\section{Wetting tension and the Laplace load in a surfactant rinse}

A hydrophobic ArF resist has been patterned into parallel lines and is rinsed with water that contains a nonionic ethoxylate. One gap still holds liquid while the gap on the other side of the same line is already empty. How does the capillary pressure on the line respond if one of the following is changed and everything else is held fixed?
\begin{itemize}
\item[A.] The surfactant concentration is doubled.
\item[B.] The surfactant adsorbs more strongly at the free surface of the liquid.
\item[C.] The surfactant adsorbs more strongly on the exposed resist.
\item[D.] The resist itself is made more hydrophobic.
\end{itemize}
Here ``hydrophobic'' denotes a large contact angle of water, which may lie on either side of a right angle.

\subsection*{The load and the rule}

Let $\gamma$ be the surface tension of the liquid and $\theta$ the equilibrium contact angle, measured through the liquid. The sidewalls are vertical, smooth, uniform and rigid, and the gap of width $S$ is long compared with $S$. Gravity is left out. The meniscus is then part of a circular cylinder of radius $S/(2|\cos\theta|)$, and the gas pressure exceeds the liquid pressure by
\begin{equation}
\Delta p=\frac{2\gamma\cos\theta}{S}=\frac{2w}{S},\qquad w\equiv\gamma\cos\theta .
\label{eq:load}
\end{equation}
The quantity $w$ is the wetting tension. Gas at the same pressure acts on the far side of the line, so $\Delta p$ is the net pressure on the wetted height. A positive value pushes the line towards the filled gap, a negative value pushes it away. The magnitude $|\Delta p|$ is called the Laplace load. The force that the liquid surface exerts directly at the contact line is a separate load and is not included.

Young's equation expresses $w$ through the interfacial free energies of the exposed and the wetted resist:
\begin{equation}
w=\gamma_{SV}-\gamma_{SL}.
\label{eq:young}
\end{equation}
Water and surfactant are in equilibrium at all three interfaces, the resist neither dissolves nor swells, and the gas does not adsorb or dissolve. Temperature is fixed, and the interfacial free energies are evaluated at fixed pressure. If $n_s^i$ and $n_w^i$ are the surface excesses of surfactant and water per area of interface $i$, then
\begin{equation}
d\gamma_i=-n_s^i\,d\mu_s-n_w^i\,d\mu_w .
\end{equation}
The Gibbs--Duhem relation of the liquid, $x_s\,d\mu_s+x_w\,d\mu_w=0$ with mole fractions $x_s$ and $x_w$, removes $d\mu_w$:
\begin{equation}
d\gamma_i=-\Gamma_i\,d\mu_s,\qquad \Gamma_i=n_s^i-\frac{x_s}{x_w}\,n_w^i .
\end{equation}
Thus $\Gamma_i$ is the adsorption of surfactant relative to water. The surfactant does not dissociate, and the solution is taken as ideally dilute and free of micelles. Hence $d\mu_s=RT\,d\ln c$, where $c$ is the concentration in the liquid after adsorption and the logarithm refers to $c$ divided by a fixed standard concentration. Applied to both terms of Eq.~(\ref{eq:young}), this gives the wetting-tension rule
\begin{equation}
\frac{d(\gamma\cos\theta)}{d\ln c}=RT\,(\Gamma_{SL}-\Gamma_{SV}).
\label{eq:rule}
\end{equation}
At the free surface of the liquid the same relation reads $d\gamma/d\ln c=-RT\,\Gamma_{LV}$. For $\Gamma_{LV}>0$ the two combine to
\begin{equation}
\frac{dw}{d\gamma}=\frac{\Gamma_{SV}-\Gamma_{SL}}{\Gamma_{LV}} .
\label{eq:ratio}
\end{equation}
The load depends on the magnitude of $w$. For $w\neq0$,
\begin{equation}
\frac{d|w|}{d\ln c}=\mathrm{sgn}(w)\,RT\,(\Gamma_{SL}-\Gamma_{SV}).
\label{eq:magnitude}
\end{equation}
With an acute contact angle, a small addition of surfactant therefore lowers the load to first order if and only if it adsorbs more on the exposed resist than on the wetted resist. With an obtuse angle the condition is reversed. A fall in $\gamma$ does not decide the matter in either case.

\subsection*{A model rinse}

To obtain sizes, let each interface follow a Langmuir isotherm with its own capacity $\Gamma_i^m$ and a common constant $K$:
\begin{equation}
\Gamma_i=\Gamma_i^m\frac{Kc}{1+Kc}.
\end{equation}
Integration of the adsorption relations from pure water, where $w=w_0=\gamma_0\cos\theta_0$, yields
\begin{align}
w&=w_0+RT\,(\Gamma_{SL}^m-\Gamma_{SV}^m)\ln(1+Kc),
\label{eq:w}\\
\gamma&=\gamma_0-RT\,\Gamma_{LV}^m\ln(1+Kc).
\label{eq:g}
\end{align}
A contact angle between $0$ and $\pi$ requires $|w|<\gamma$, which all states below satisfy.

The reference state has $T=$ 298 K, $S=$ 40 nm and $c=$ 0.1 mol/m$^3$. The remaining parameters are assumed values of the model: $\gamma_0=$ 72 mN/m, $\theta_0=$ 80$^\circ$, $K=$ 100 m$^3$/mol, and the capacities
\begin{itemize}
\item $\Gamma_{SL}^m=$ 2.5 × 10⁻⁶ mol/m$^2$ on the wetted resist,
\item $\Gamma_{SV}^m=$ 5 × 10⁻⁷ mol/m$^2$ on the exposed resist,
\item $\Gamma_{LV}^m=$ 3 × 10⁻⁶ mol/m$^2$ at the free liquid surface.
\end{itemize}
From pure water to the reference state, $\gamma$ falls from 72 to 54.2 mN/m, while $w$ rises from 12.5 to 24.4 mN/m. The load rises from 0.625 to 1.22 MPa. The surfactant has lowered the surface tension and increased the load, because it stabilises the wetted resist more than the exposed resist.

\subsection*{Prediction by reasoning}

\paragraph{A. Concentration doubled.}
The wetted resist carries more surfactant than the exposed resist, so Eq.~(\ref{eq:rule}) makes $w$ rise. Since $w$ is already positive, the load rises too. The size follows from the slope. In the model the slope is proportional to $Kc/(1+Kc)$, which increases with $c$. The change in $w$ therefore lies between $\ln 2$ times the slope at the start and $\ln 2$ times the slope at the end, that is, between 3.12 and 3.27 mN/m. Meanwhile $\gamma$ falls.

\paragraph{B. More adsorption at the free liquid surface.}
Let $\Gamma_{LV}^m$ be raised to an assumed 4 × 10⁻⁶ mol/m$^2$. The surface tension falls. Neither term of Eq.~(\ref{eq:young}) contains the free liquid surface, however, so $w$ cannot change at fixed $c$. The contact angle must adjust until the larger $\cos\theta$ compensates the smaller $\gamma$. The predicted change of the load is zero.

\paragraph{C. More adsorption on the exposed resist.}
Let $\Gamma_{SV}^m$ be raised to an assumed 3 × 10⁻⁶ mol/m$^2$, above the capacity of the wetted resist. The difference $\Gamma_{SL}-\Gamma_{SV}$ now has the opposite sign at every $c>0$. Surfactant then lowers $w$ below its value in pure water. The capacity difference is $-1/4$ of its reference value, so the shift that the surfactant causes is reversed and has a quarter of its former size. This shift is smaller than $w_0$. Hence $w$ stays positive, and the load falls below that of pure water.

\paragraph{D. A more hydrophobic resist.}
Let $\theta_0$ be raised to an assumed 105$^\circ$ with all isotherms unchanged. The wetting tension in pure water becomes negative, and the liquid pushes the line away from the filled gap. By Eq.~(\ref{eq:w}) the surfactant still shifts $w$ upwards by the reference amount, 11.9 mN/m. This shift now opposes $w_0$ and is smaller than $|w_0|$. The surfactant therefore reduces the load by exactly the pressure by which it increased the load in the reference state.

\subsection*{Prediction by calculation}

\paragraph{A.}
Equation~(\ref{eq:w}), evaluated at $2c$ and at $c$, gives
\begin{equation}
\Delta w=RT\,(\Gamma_{SL}^m-\Gamma_{SV}^m)\ln\frac{1+2Kc}{1+Kc}.
\end{equation}
The result is 3.20 mN/m, inside the predicted interval. The load increases by 0.160 MPa, or 13.1 percent, although $\gamma$ decreases by 4.81 mN/m.

\paragraph{B.}
Equation~(\ref{eq:g}) lowers $\gamma$ from 54.2 to 48.2 mN/m. Equation~(\ref{eq:w}) does not contain $\Gamma_{LV}^m$, so $w$ remains 24.4 mN/m. From $\cos\theta=w/\gamma$ the contact angle decreases from 63.2$^\circ$ to 59.6$^\circ$. The pressure remains 1.22 MPa.

\paragraph{C.}
With $\delta\Gamma_{SV}^m$ the increase in capacity of the exposed resist, the change from the reference state is
\begin{equation}
\Delta w=-RT\,\delta\Gamma_{SV}^m\ln(1+Kc).
\end{equation}
This amounts to −14.9 mN/m and leaves $w=$ 9.53 mN/m. The load is 0.477 MPa, compared with 1.22 MPa in the reference state and 0.625 MPa in pure water. Only the adsorption on the exposed resist has been changed, so the whole reduction from the reference state comes from it.

\paragraph{D.}
In pure water $w_0$ is now −18.6 mN/m, and the pressure is −0.932 MPa. At the reference concentration $w$ is −6.75 mN/m, and the pressure is −0.338 MPa. The load has thus fallen by 0.594 MPa through the addition of surfactant. It vanishes where $w=0$, at
\begin{equation}
c^*=\frac1K\left[\exp\!\left(\frac{-w_0}{RT(\Gamma_{SL}^m-\Gamma_{SV}^m)}\right)-1\right].
\label{eq:cstar}
\end{equation}
If the isotherms and the micelle-free solution of the model extend to this concentration, $c^*=$ 0.420 mol/m$^3$. 

The plot below shows $\Delta p$ against $c$ for the reference resist and for cases C and D, at $T=$ 298 K and $S=$ 40 nm, with the isotherms and the micelle-free solution assumed to hold over the whole range. Surfactant raises the load on the reference resist and lowers it in case C, although $\gamma(c)$ is the same for all three curves. In case D the pressure rises in parallel with the reference curve, so the load falls to zero at $c^*$ and grows again beyond it with the opposite sign of $\Delta p$.

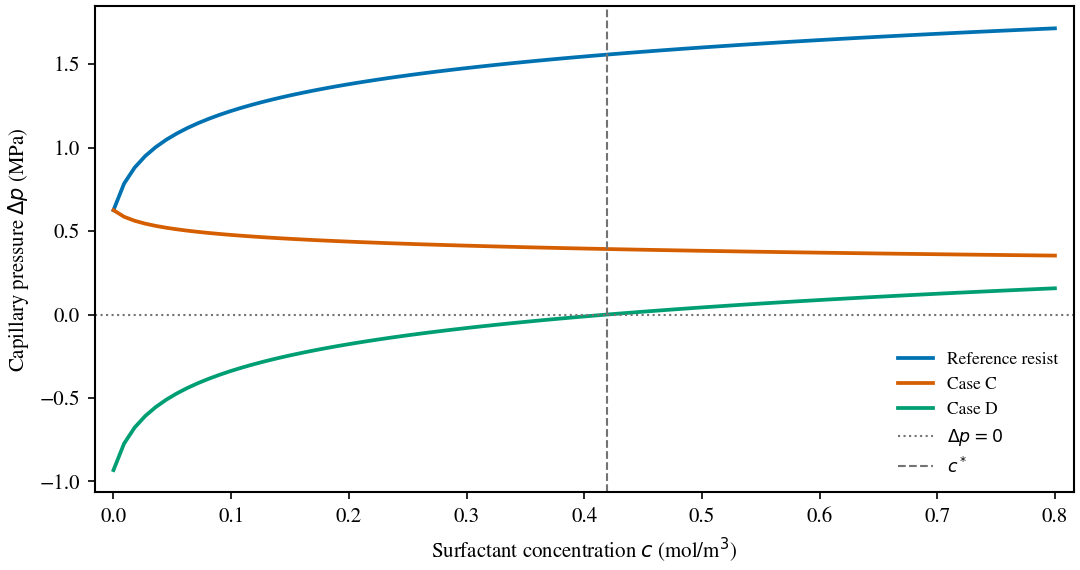

The states compare as follows. Cases A to D contain surfactant.

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $\gamma$ (mN/m) & $w$ (mN/m) & $\theta$ (degrees) & $\Delta p$ (MPa)\\
\hline
Water, reference resist & 72 & 12.5 & 80 & 0.625\\
Reference rinse & 54.2 & 24.4 & 63.2 & 1.22\\
A & 49.4 & 27.6 & 56.0 & 1.38\\
B & 48.2 & 24.4 & 59.6 & 1.22\\
C & 54.2 & 9.53 & 79.9 & 0.477\\
Water, resist of D & 72 & −18.6 & 105 & −0.932\\
D & 54.2 & −6.75 & 97.2 & −0.338\\
\hline
\end{tabular}
\end{center}

The sign of $\Gamma_{SL}-\Gamma_{SV}$ fixes the direction in which surfactant moves $w$, and the sign of $w$ fixes whether a small movement in that direction raises or lowers the load. At fixed $c$, stronger adsorption at the free liquid surface lowers $\gamma$ but leaves $\gamma\cos\theta$ unchanged.